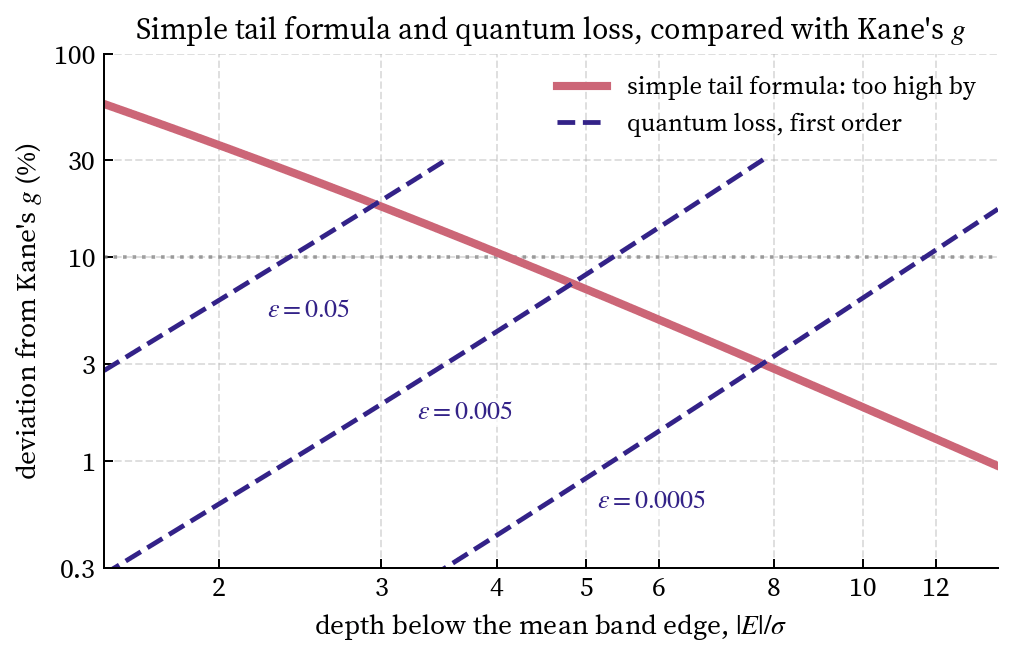

An asymptotic formula usually improves as one moves further into its limit. The tail of a disordered band behaves differently, and the figure shows how two power laws decide where its formula works best.

Electrons of effective mass $m$ move in a smooth Gaussian random potential with standard deviation $\sigma$ and correlation function $\sigma^2e^{-r^2/2\ell^2}$. Kane's density of states $g$ treats the potential as locally constant: it averages the parabolic-band result $A\sqrt{E-V}$ over the distribution of $V$. Far below the mean band edge, at depth $t=|E|/\sigma$, it tends to the simple tail formula

$$
g\simeq\frac{A\sqrt\sigma}{2\sqrt2\,t^{3/2}}\,e^{-t^2/2}.
$$

The solid line shows how far this formula lies above Kane's $g$. The dashed lines show how far quantum mechanics pulls the density of states below Kane's $g$, to first order in

$$
\epsilon=\frac{\hbar^2}{m\ell^2\sigma}.
$$

Follow the solid line and the lowest dashed line from $t=6$ to $t=12$. The first falls by slightly less than a factor of four, the second rises by slightly less than a factor of eight. These are the approaches to

$$
\text{excess}\to\frac{15}{8t^2},\qquad
\text{loss}\to\frac{\epsilon t^3}{8}.
$$

The first power comes from the kinetic energy left to a tail state, which is of order $\sigma/t$. The simple formula neglects a factor that is quadratic in this energy. The second comes from confinement. A region with $V\approx E$ is, on average, a well with $\omega^2\propto t$, and the relative loss scales as $(\beta\hbar\omega)^2$, where $\beta=t/\sigma$ is the rate at which the tail's exponential changes with energy. Hence $t^2\cdot t=t^3$.

The two deviations do not cancel. The simple formula lies above Kane's $g$, and the quantum result lies below it, so while both are small their sum is the total error of the simple formula. Setting the two laws equal gives the crossing:

$$
t_\times\simeq\left(\frac{15}{\epsilon}\right)^{1/5},\qquad
\text{deviation at crossing}\propto\epsilon^{2/5}.
$$

The sum has its minimum about 8% shallower than this, but is only about 2% smaller there, in relative terms. The crossing therefore marks, to good accuracy, the best the simple formula can do.

Test the law on the figure. Each step from one dashed line to the next lowers $\epsilon$ tenfold, which should multiply the crossing depth by $10^{1/5}\approx1.6$ and divide the deviation by $10^{2/5}\approx2.5$. Read both coordinates of the middle crossing, apply these factors, and you should land on the right-hand one. The step from the left-hand crossing works nearly as well, although $t$ is only about 3 there.

**A new case.** How smooth must the potential be for both deviations to fall to 1% at the same depth? No crossing that low is drawn, but the right-hand one, at 3% and $t\approx7.8$, is a good starting point. The deviation must fall by a factor of 3, so $\epsilon$ must fall by $3^{5/2}\approx15.6$, to $3.2\times10^{-5}$. The depth grows by $\sqrt3$, to about 13.5. The solid line confirms this: follow it to the 1% grid line, close to the right edge.

Now put in model values, $m=0.3$ electron masses and $\sigma=0.05$ eV. With $\hbar^2/m=0.254\ \mathrm{eV\,nm^2}$,

$$
\ell=\sqrt{\frac{0.254}{0.05\times3.2\times10^{-5}}}\ \mathrm{nm}\approx400\ \mathrm{nm}.
$$

How many states does the accurate formula then describe? Integrating the tail gives, to leading order, the number per volume below depth $t$:

$$
N\simeq\frac{A\sigma^{3/2}}{2\sqrt2\,t^{5/2}}\,e^{-t^2/2},\qquad
A\sigma^{3/2}=1.25\times10^{25}\ \mathrm{m^{-3}}.
$$

At $t=13.5$ this is about $2\times10^{-18}\ \mathrm{m^{-3}}$, or one state in a cube some 800 km on a side. Accuracy improves as a modest power of $\epsilon$, but the depth at which it is reached enters the population through $e^{-t^2/2}$. A smoother potential makes the simple formula excellent where there is almost nothing left to count. Nearer the edge, Kane's full $g$ is the better tool.

**Your turn.** Keep $m$ and $\sigma$, but accept 10% for each deviation, the level of the dotted line. Start from the middle crossing and find $\epsilon$, the depth and $\ell$. Check the depth against the point where the solid line meets the dotted one. You should obtain $\ell\approx22$ nm and a state density below that depth of order $10^{13}\ \mathrm{cm^{-3}}$, which a macroscopic sample does contain.

Before carrying the law to another material, check the potential itself. The $t^3$ loss requires a finite mean-square gradient. Unsmoothed screened point charges have a cusp in their correlation function, which makes that gradient infinite, so for them neither the dashed lines nor the crossing law applies.